# Scan-speed limit from the drag pressure under an immersion hood

An immersion hood holds a liquid film between its flat underside and the wafer. The moving wafer drags liquid towards one end of the film, and the menisci at the two ends must carry the pressure difference that results. The problems below derive this difference, turn it into a speed limit and apply the limit to a film of water.

**Conventions.** The hood is at rest. The wafer surface is the plane $z=0$ and moves with speed $V>0$ in the $+x$ direction. The hood underside is the plane $z=h$ and faces the wafer over a land of length $L$, from $x=0$ to $x=L$. Dry wafer enters the film at $x=0$, the *entry end*, and leaves it at $x=L$, the *exit end*. The pressure $p(x)$ is taken at a fixed height, and $p_g$ is the pressure of the surrounding gas. Flow rates are per unit width in the $y$ direction.

**Premises.** The liquid is Newtonian and incompressible, with constant viscosity $\eta$, and does not slip at either wall. The flow is steady, with no component along $y$. It runs parallel to the walls over the whole land, so the short regions where liquid turns round at the ends are given no length and no pressure drop of their own.

## Problem 1. The velocity profile

The pressure gradient along the film is $G=dp/dx$. Show that $G$ is constant along the gap, and find the velocity $u(z)$.

### Solution

The velocity has the single component $u$. Incompressibility then requires $\partial u/\partial x=0$. With no variation along $y$, $u$ depends on $z$ alone. The convective acceleration $u\,\partial u/\partial x$ therefore vanishes, and the $x$ component of the momentum equation becomes

$$\eta\,\frac{d^2u}{dz^2}=\frac{\partial p}{\partial x}.$$

The left side does not depend on $x$. The vertical momentum equation is $\partial p/\partial z=-\rho g$, with density $\rho$ and gravitational acceleration $g$. Differentiating it with respect to $x$ gives zero, so $\partial p/\partial x$ does not depend on $z$. Both sides are therefore equal to one constant, $G$.

Two integrations give a parabola with two free constants. The no-slip conditions $u(0)=V$ and $u(h)=0$ fix them:

$$u(z)=V\left(1-\frac{z}{h}\right)-\frac{G}{2\eta}\,z(h-z).$$

The first term is the drag flow that the wafer would produce without a pressure gradient. The second is the pressure-driven flow. For $G>0$ the pressure rises in the direction of wafer motion, and the second term opposes the first at every height inside the gap.

## Problem 2. The pressure difference without net flow

Both menisci stand still relative to the hood, and no liquid crosses them. No liquid is fed into the gap or taken from it. Find the pressure difference between the two ends.

### Solution

The net flow rate through a cross-section is the integral of the velocity over the gap:

$$q=\int_0^h u\,dz=\frac{Vh}{2}-\frac{Gh^3}{12\eta}.$$

The volume of liquid between any cross-section and the exit meniscus is constant. No liquid passes the meniscus, so none can pass the cross-section on balance, and $q=0$. The drag flow and the pressure-driven return flow cancel when

$$G=\frac{6\eta V}{h^2}.$$

Since $G$ is constant, multiplication by the length of the land gives

$$\Delta p=p(L)-p(0)=\frac{6\eta VL}{h^2}.$$

The higher pressure is at the exit end, towards which the wafer carries the liquid. The difference grows in proportion to speed, viscosity and land length. At fixed values of these three, halving the gap makes it four times as large.

## Problem 3. Circulation, wall forces and heat

Insert the gradient of Problem 2 into the velocity profile. Find where the liquid moves backwards and how much liquid circulates. Then confirm the factor 6 from a balance of forces, and find the power that the wafer delivers to the film.

### Solution

**Circulation.** With $s=z/h$, the pressure term becomes $-3Vs(1-s)$, and the profile factorises:

$$u=V(1-s)(1-3s).$$

The liquid moves with the wafer in the lower third of the gap and against it in the upper two thirds. The derivative $du/ds=V(6s-4)$ vanishes at $s=2/3$, where the return flow reaches its greatest speed, $V/3$. The forward flow in the lower third is

$$q_{\rm circ}=h\int_0^{1/3}V(1-s)(1-3s)\,ds=\frac{4}{27}Vh.$$

The same amount returns above it, as zero net flow demands.

**Wall forces.** The shear stress in the liquid is $\eta\,du/dz=(\eta V/h)(6s-4)$. The wafer exerts the force per area

$$\tau_w=-\eta\left.\frac{du}{dz}\right|_{z=0}=\frac{4\eta V}{h}$$

on the liquid, in the $+x$ direction. The hood exerts

$$\tau_h=+\eta\left.\frac{du}{dz}\right|_{z=h}=\frac{2\eta V}{h},$$

which also points along $+x$, because the liquid next to the hood moves backwards and the hood resists that motion.

The liquid does not accelerate. The two wall forces on a length $L$ must therefore balance the net pressure force on its end faces:

$$(\tau_w+\tau_h)L=h\,\Delta p.$$

This gives $\Delta p=6\eta VL/h^2$ again. The factor 6 is the sum of 4 from the wafer and 2 from the hood.

**Heat.** The wafer delivers the power per area

$$P_A=\tau_wV=\frac{4\eta V^2}{h}.$$

The hood is at rest and delivers none. The pressure does no net work either, because its rate of work per unit length is $-Gq$ and $q=0$. The whole of $P_A$ is thus dissipated in the liquid. Direct integration of the viscous dissipation agrees:

$$\int_0^h\eta\left(\frac{du}{dz}\right)^2dz=\frac{\eta V^2}{h}\int_0^1(6s-4)^2ds=\frac{4\eta V^2}{h}.$$

## Problem 4. From meniscus capacity to speed limit

The exit meniscus holds as long as $p(L)-p_g\le P_+$. The entry meniscus holds as long as $p_g-p(0)\le P_-$. Both capacities are positive.

(a) The pressure level of the film is free to adjust. Find the greatest speed at which both menisci hold.

(b) A pressure tap in the middle of the land now ties the film to $p_g$ at that point and passes no liquid. Find the new limit.

(c) Find the flow that must pass through the gap if the wafer runs faster than the limit in (a).

### Solution

**(a)** The drag fixes the difference $\Delta p$ but not the level. With $p(L)=p(0)+\Delta p$, the two conditions become

$$p_g-P_-\le p(0)\le p_g+P_+-\Delta p.$$

A suitable $p(0)$ exists if and only if the lower bound does not exceed the upper one. This means $\Delta p\le\Delta p_c$, with the joint capacity

$$\Delta p_c=P_++P_-.$$

Inserting the result of Problem 2 gives the containment condition

$$\boxed{V\le V_c=\frac{h^2\,\Delta p_c}{6\eta L}}$$

Here $\Delta p_c$ is the greatest pressure *difference* that the two menisci support together. It is not the capacity of each one.

**(b)** The pressure is linear in $x$, so a tap in the middle places half of the difference on each side. The conditions become $\Delta p/2\le P_+$ and $\Delta p/2\le P_-$, and hence

$$V\le\frac{h^2}{6\eta L}\,2\min(P_+,P_-).$$

Twice the smaller capacity equals the sum if the two are equal and is less than the sum otherwise. An unequal pair therefore loses speed when the tap is added.

**(c)** For a general net flow, the expression for $q$ in Problem 2 gives

$$\Delta p=\frac{6\eta VL}{h^2}-\frac{12\eta qL}{h^3}.$$

The requirement $\Delta p\le\Delta p_c$ then reads

$$q\ge\frac{h}{2}\,(V-V_c).$$

Above $V_c$ the right side is positive. Containment without net flow is then impossible. Liquid must be supplied at the entry end and removed at the exit end at this rate or a higher one.

## Problem 5. Where the capacity comes from

The liquid has surface tension $\gamma$. At each end the meniscus meets the wafer at a contact angle and is pinned to an edge of the hood. All angles are measured through the liquid, those at the hood from the plane of its underside. The wafer angle is $\theta_a$ at the entry end, where the liquid advances over the wafer, and $\theta_r\le\theta_a$ at the exit end, where it recedes. Both are taken as independent of speed. The pinned edges allow any angle between $\alpha_{\min}$ and $\alpha_{\max}$, both within the range from 0 to $\pi$. The variation of pressure over the height of a meniscus is left out. Find $\Delta p_c$ and the way in which $V_c$ then depends on the gap.

### Solution

Consider the exit meniscus as a massless sheet of unit width. The liquid pushes it outwards with the net force $(p-p_g)h$. At the wafer, surface tension pulls on the sheet with the outward component $\gamma\cos\theta$. At the hood the component is $\gamma\cos\alpha$. The sum must vanish:

$$p-p_g=-\frac{\gamma}{h}(\cos\theta+\cos\alpha).$$

The mirror image of this argument gives the same formula at the entry end. With hood angles $\alpha_L$ at the exit and $\alpha_0$ at the entry, the difference is

$$p(L)-p(0)=\frac{\gamma}{h}\left(\cos\alpha_0-\cos\alpha_L+\cos\theta_a-\cos\theta_r\right).$$

The cosine falls as its angle grows from 0 to $\pi$. The difference is therefore greatest for $\alpha_0=\alpha_{\min}$ and $\alpha_L=\alpha_{\max}$:

$$\Delta p_c=\frac{\gamma S}{h},\qquad S=(\cos\alpha_{\min}-\cos\alpha_{\max})-(\cos\theta_r-\cos\theta_a).$$

The first bracket is the gain from pinning at the hood. The second is not negative, so contact-angle hysteresis on the wafer lowers the capacity. Since the first bracket cannot exceed 2, neither can $S$.

Insertion into the speed limit gives

$$V_c=\frac{\gamma S}{6\eta}\,\frac{h}{L}.$$

At a fixed capacity $\Delta p_c$ the limit grows as $h^2$. At fixed angles it grows as $h$, because a wider gap lowers the capillary pressure in proportion to $1/h$.

## Problem 6. A tilted hood

The hood is tilted so that the gap changes linearly from $h_1=\bar h-\delta$ at one end to $h_2=\bar h+\delta$ at the other, with $0<\delta<\bar h$. The slope is taken to be so small that the profile of Problem 1 holds locally, with the local gap and the local pressure gradient. The joint capacity $\Delta p_c$ is held fixed. Find the speed limit.

### Solution

The argument for $q=0$ holds at each cross-section, so the local gradient is $6\eta V/h(x)^2$. For a linear gap, $dx=L\,dh/(h_2-h_1)$, and

$$\int_0^L\frac{dx}{h^2}=\frac{L}{h_2-h_1}\left(\frac1{h_1}-\frac1{h_2}\right)=\frac{L}{h_1h_2}.$$

The pressure difference is $\Delta p=6\eta VL/(h_1h_2)$. The square of the gap is replaced by the product of the end gaps, and the limit becomes

$$V_c=\frac{(\bar h^2-\delta^2)\,\Delta p_c}{6\eta L}.$$

A tilt at constant mean gap lowers the limit by the factor $1-\delta^2/\bar h^2$. The direction of the tilt does not matter, because the product $h_1h_2$ is the same for both directions.

## Problem 7. A water film at 35 °C

A hood holds water at 35 °C in a gap of 80 µm under a land of 8 mm. The two menisci together support a pressure difference of 600 Pa. The water is represented by a model liquid with an assumed viscosity of 7 × 10⁻⁴ Pa s and an assumed surface tension of 0.07 N/m. The numbers below that use these parameters are results of the model.

(a) Find the speed limit for a parallel gap and a free pressure level.

(b) Find the circulation and the heat input at this limit.

(c) Find the limit with a tap in the middle, if the capacity is split into an assumed 350 Pa at the exit end and 250 Pa at the entry end. Separately, without the tap, find the limit for an assumed tilt with $\delta$ = 10 µm at the same mean gap.

(d) The scan is to run at 250 mm/s. Find the through-flow needed at the present gap, and the gap that would contain the liquid without net flow.

### Solution

**(a)** The allowed pressure gradient is $\Delta p_c/L$ = 75 Pa/mm. The boxed condition of Problem 4 gives

$$V_c=\frac{h^2\Delta p_c}{6\eta L},$$

which is 114 mm/s. This is the greatest wafer speed at which the model film stays contained without net flow. Since $V_c$ is proportional to $1/\eta$, a different viscosity $\eta'$ changes this value by the factor $\eta/\eta'$.

**(b)** At the limit, liquid flows back under the hood at up to $V_c/3$ = 38.1 mm/s. The circulating flow is $4V_ch/27$ = 1.35 mm²/s, which is the volume in mm³/s per millimetre of width. The wafer delivers $4\eta V_c^2/h$ = 0.457 W/m² to the liquid as heat.

**(c)** The entry capacity is the smaller one. With the tap, the usable difference is twice this value, 500 Pa, and the speed limit falls to 95.2 mm/s. The tilt without the tap changes the limit of (a) by the factor $1-\delta^2/\bar h^2$ = 0.9844, to 112 mm/s. Of these two changes, the tap costs more speed.

**(d)** The requested speed exceeds $V_c$. At the present gap, Problem 4(c) demands a through-flow of at least

$$q_{\min}=\frac h2(V-V_c),$$

which is 5.43 mm²/s, directed from the entry end to the exit end.

A wider gap can remove this need. The required width depends on what stays fixed:

| Fixed quantity | Required gap | Value for the model |
|---|---|---|
| Capacity $\Delta p_c$ | $h\sqrt{V/V_c}$ | 118 µm |
| Surface tension and angles, hence $\gamma S$ | $hV/V_c$ | 175 µm |

For the second row, the present capacity corresponds to $S=h\Delta p_c/\gamma$ = 0.686. This lies below the bound of 2 from Problem 5. At the wider gap of that row, the capacity has dropped to 274 Pa, and the drag pressure at the requested speed equals this lower value.

The choice between the rows decides the design. If the capacity comes from fixed angles, a gap taken from the first row is too narrow, and the film is not contained at the requested speed without net flow.

The speed limit $V_c$ of the model film is plotted against the gap $h$ for a parallel hood with a free pressure level, a land of 8 mm and a viscosity of 7 × 10⁻⁴ Pa s. One curve holds $\Delta p_c$ at 600 Pa, the other holds $\gamma S$ at 0.0480 N/m. They cross at the present gap of 80 µm, and beyond it the curve for fixed $\gamma S$ rises more slowly, so that it reaches the requested speed of 250 mm/s only at 175 µm instead of 118 µm.

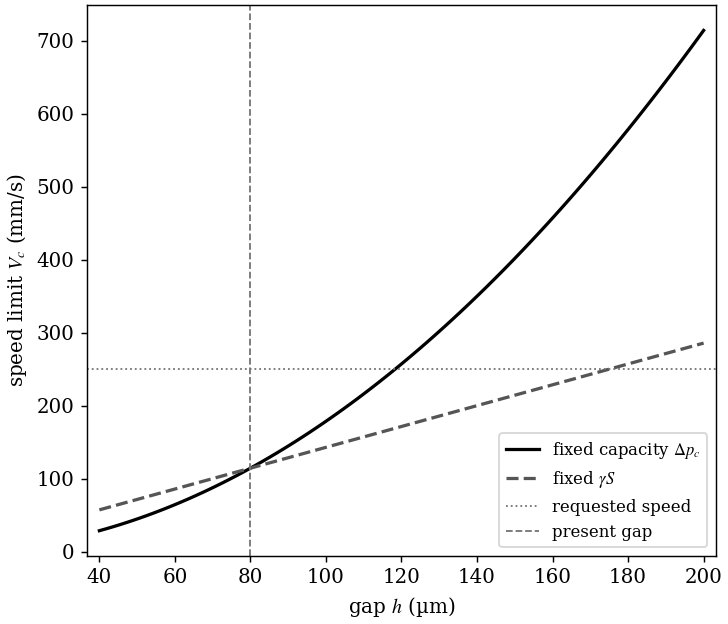

